# Open joints in a particle-filled adhesive: failure probability and required density

## Premises and conventions

1. A region of area $S$ receives $N$ conductive particles. Their centres are placed independently of one another and uniformly over the region. A particle belongs to a pad if its centre lies on that pad.
2. A particle whose centre lies on a pad is captured there with probability $p$, where $0<p\le 1$, independently of its position on the pad and of all other particles. Otherwise it makes no contact.
3. A chip has $M$ pads of equal area $A$. The pads do not overlap and all lie inside the region, so $MA\le S$.
4. One captured particle connects a pad. A pad is open if it has captured none, and the chip has an open failure if at least one of its pads is open.

The **captured areal density** $n$ is the mean number of captured particles per unit pad area. A given particle is captured on a given pad with probability $pA/S$, so the mean number captured on that pad is

$$
\mu = N\,\frac{pA}{S}=nA,\qquad n=\frac{pN}{S}.
$$

The density of deposited particles is $n_0=N/S$, so $n=p\,n_0$. The target is a chip failure probability of at most $\varepsilon$, with $0<\varepsilon<1$. The symbol $\ln$ denotes the natural logarithm.

## Step 1: open probability of one pad

By the definition of $\mu$, a given particle is captured on the pad with probability $\mu/N$. It fails to be captured there with probability $1-\mu/N$. The particles are independent, so the pad is open with probability

$$
q_N=\left(1-\frac{\mu}{N}\right)^N .
$$

Now let $N$ and $S$ grow together at fixed $n$, $p$ and $A$. Then $\mu=nA$ stays fixed. To find the limit, write for $0\le x<1$

$$
\ln(1-x)=-\int_0^x\frac{dt}{1-t}.
$$

On the interval of integration the integrand lies between $1$ and $1/(1-x)$. Hence

$$
-\frac{x}{1-x}\le \ln(1-x)\le -x .
$$

Setting $x=\mu/N$ with $N>\mu$ and multiplying by $N$ gives

$$
-\frac{\mu}{1-\mu/N}\le \ln q_N\le -\mu .
$$

Both outer terms tend to $-\mu$, so $\ln q_N$ does too. The open probability is therefore

$$
\boxed{\,q=\lim_{N\to\infty}q_N=e^{-\mu}=e^{-nA}\,}
$$

The right-hand inequality also shows that $q_N\le e^{-nA}$ at finite $N$.

## Step 2: identification with the Poisson law

The probability that exactly $k$ particles are captured on the pad is binomial:

$$
P_N(k)=\binom{N}{k}\left(\frac{\mu}{N}\right)^k\left(1-\frac{\mu}{N}\right)^{N-k}.
$$

Separating the factors gives

$$
P_N(k)=\frac{\mu^k}{k!}\;
\frac{N(N-1)\cdots(N-k+1)}{N^k}\;
\left(1-\frac{\mu}{N}\right)^{-k}
\left(1-\frac{\mu}{N}\right)^{N}.
$$

For fixed $k$, the second and third factors tend to $1$, and the last tends to $e^{-\mu}$ by Step 1. Thus

$$
P(k)=\frac{\mu^k e^{-\mu}}{k!}.
$$

This is the Poisson distribution with mean $\mu=nA$. Its term $k=0$ is the open probability $q$.

## Step 3: failure probability of the chip

Choose $k$ particular pads. Because they do not overlap, a given particle is captured on one of them with probability $k\mu/N$. All $k$ pads are open if no particle is captured on any of them, which has probability

$$
\left(1-\frac{k\mu}{N}\right)^N\longrightarrow e^{-k\mu}=q^k .
$$

The limit follows from Step 1 with $\mu$ replaced by $k\mu$. There are $\binom{M}{k}$ ways to choose the pads. Inclusion and exclusion then gives the probability that at least one pad is open:

$$
F=\sum_{k=1}^{M}(-1)^{k+1}\binom{M}{k}q^k .
$$

The binomial theorem gives $(1-q)^M=1-F$, and therefore

$$
\boxed{\,F=1-\left(1-e^{-nA}\right)^M\,}
$$

## Step 4: a sufficient particle density

The finite geometric sum allows $F$ to be factored:

$$
F=1-(1-q)^M=q\sum_{j=0}^{M-1}(1-q)^j .
$$

Since $0<q<1$ for $nA>0$, each of the $M$ terms in the sum is at most $1$. Consequently

$$
F\le Mq=M e^{-nA}.
$$

For $M\ge2$ the inequality is strict, because the terms with $j\ge1$ are smaller than $1$.

It is therefore sufficient to require $M e^{-nA}\le\varepsilon$. Dividing by $M$ and taking logarithms gives $-nA\le\ln(\varepsilon/M)$. Multiplication by $-1$ reverses the inequality:

$$
\boxed{\,nA\ge\ln\frac{M}{\varepsilon}
\quad\Longrightarrow\quad F\le\varepsilon\,}
$$

For $M\ge2$ the conclusion is $F<\varepsilon$. For $M=1$, equality in the condition gives $F=\varepsilon$.

The same density also suffices at finite $N$. The probability of a union of events is at most the sum of their probabilities, so the finite-$N$ failure probability obeys $F_N\le Mq_N\le Me^{-nA}$.

In terms of the two densities, the condition reads

$$
n\ge\frac{1}{A}\ln\frac{M}{\varepsilon},\qquad
n_0\ge\frac{1}{pA}\ln\frac{M}{\varepsilon}.
$$

## Step 5: how much the sufficient condition overestimates

The smallest mean count that meets the target in the Poisson limit follows from solving $F\le\varepsilon$ without the bound of Step 4:

$$
(1-e^{-\mu})^M\ge1-\varepsilon
\quad\Longleftrightarrow\quad
\mu\ge\mu_*=-\ln\!\left[1-(1-\varepsilon)^{1/M}\right].
$$

Let $\mu_b=\ln(M/\varepsilon)$. Step 4 shows that $\mu_b$ meets the target, so $\mu_*\le\mu_b$. For the difference, define

$$
y=-\frac{\ln(1-\varepsilon)}{M}>0 .
$$

Then $(1-\varepsilon)^{1/M}=e^{-y}$. Since $1-e^{-y}=\int_0^y e^{-t}\,dt<y$, it follows that

$$
\mu_b-\mu_*=\ln\frac{M(1-e^{-y})}{\varepsilon}
<\ln\frac{My}{\varepsilon}
=\ln\frac{-\ln(1-\varepsilon)}{\varepsilon}.
$$

The last expression does not contain $M$. The excess mean count per pad thus has a bound set by the target $\varepsilon$ alone.

## Numerical illustration: a camera module

A model camera module has $M=$ 80 pads, each of area $A=$ 5000 µm². The target failure probability is $\varepsilon=$ 10⁻⁶, and the capture probability is assumed to be $p=$ 0.4.

**Mean count.** The sufficient mean number of captured particles per pad is

$\mu_b=\ln(M/\varepsilon)=$ 18.20.

**Captured density.** Division by the pad area gives

$n=\mu_b/A=$ 3640 mm⁻².

**Deposited density.** Division by the assumed capture probability gives

$n_0=n/p=$ 9099 mm⁻².

**Open probability of one pad.** At this density $q=\varepsilon/M=$ 1.25 × 10⁻⁸. By Step 4, the failure probability of the module is below the target.

The captured density $n$ is varied in the plot, which shows the failure probability $F$ and its upper bound $Me^{-nA}$ for fixed $M=$ 80 and $A=$ 5000 µm². At low density the bound lies well above $F$ and even exceeds 1, but the two curves merge long before they reach the target $\varepsilon=$ 10⁻⁶ at the sufficient density of 3640 mm⁻².

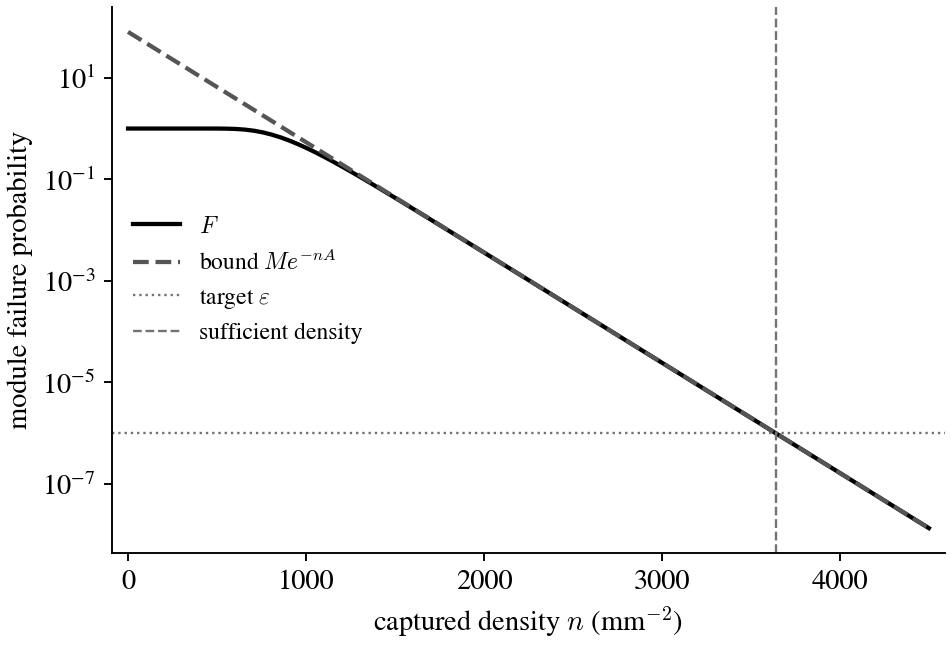

**Excess.** By Step 5, the mean count $\mu_b$ exceeds the smallest admissible value by less than 5.0 × 10⁻⁷ particles per pad.

**Effect of halving the density.** At density $n/2$, the open probability of one pad becomes $e^{-\mu_b/2}=\sqrt{\varepsilon/M}$. The failure probability of the module is then

$F=1-\left(1-\sqrt{\varepsilon/M}\right)^M=$ 0.00890.

This is 8900 times the target. For this model module, the captured density that guarantees the target is therefore $n=$ 3640 mm⁻².